How strong a field along $z$ would align every spin in this triangular moiré lattice? The model has one orbital and one carrier per site, with opposite hopping phases $\pm\phi$ for the two spins. Its exchange comes from second-order perturbation theory. Two heights in panel (b) are enough for an estimate at the dotted line, $\phi=20^\circ$.

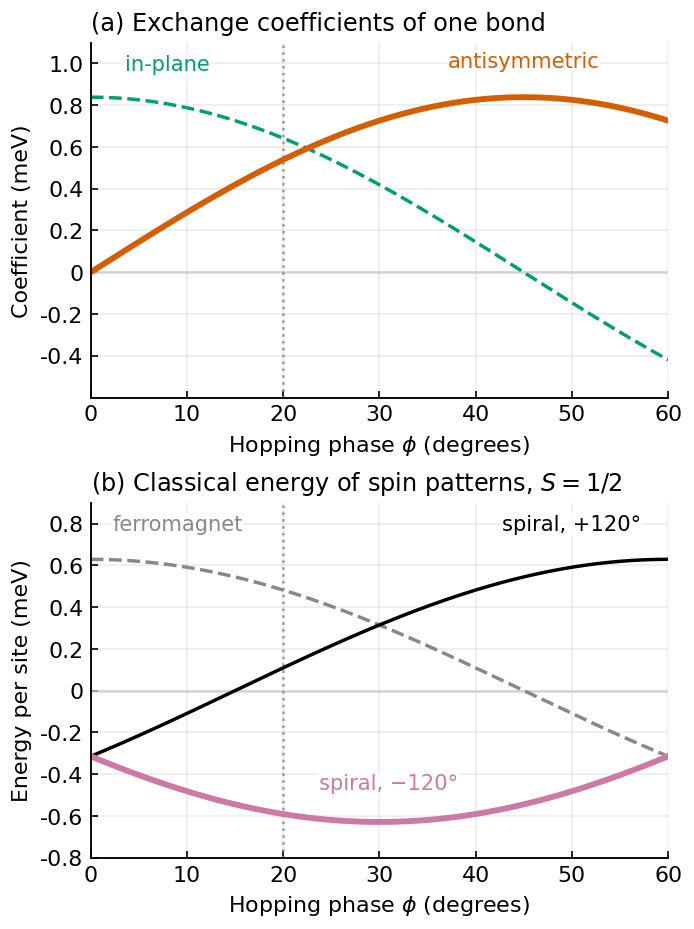

**First height: the aligned state.** The grey curve is for spins aligned in the plane. At $\phi=0$ the exchange is isotropic, so its left end also gives the energy with all spins along $z$: $E_z\approx0.63$ meV per site. The phase leaves the $S^z_iS^z_j$ coupling unchanged, so this value carries over to $20^\circ$.

**Second height: the ground state.** Read $E_s$ where the pink curve meets the dotted line. The gap $E_z-E_s$ should come to about 1.22 meV.

**From gap to field.** Let a Zeeman term $-hS^z$ tilt the spiral into a cone at angle $\theta$ from $z$. For classical spins of length 1/2,

$$e(\theta)=E_z\cos^2\theta+E_s\sin^2\theta-\tfrac{h}{2}\cos\theta .$$

The minimum lies at $\cos\theta=h/[4(E_z-E_s)]$, and the cone closes at

$$h_{\rm sat}=4(E_z-E_s)\approx4.9\ \text{meV}.$$

Reading each height to $\pm0.02$ meV gives at most $\pm0.16$ meV in $h_{\rm sat}$. For an illustrative $g=2$, this is $42\pm2$ T.

The quantum model has its one-magnon instability at the same $h$: there, a single flipped spin spread over the lattice first costs no energy. The larger uncertainty is in the exchange scale, which the one-orbital model gives only to an order of magnitude; $h_{\rm sat}$ inherits it.

**Changing the phase.** Now slide the dotted line to the phase where the pink curve is lowest. The required field peaks there, but only about 3% above the value at $20^\circ$, a change no larger than the reading error.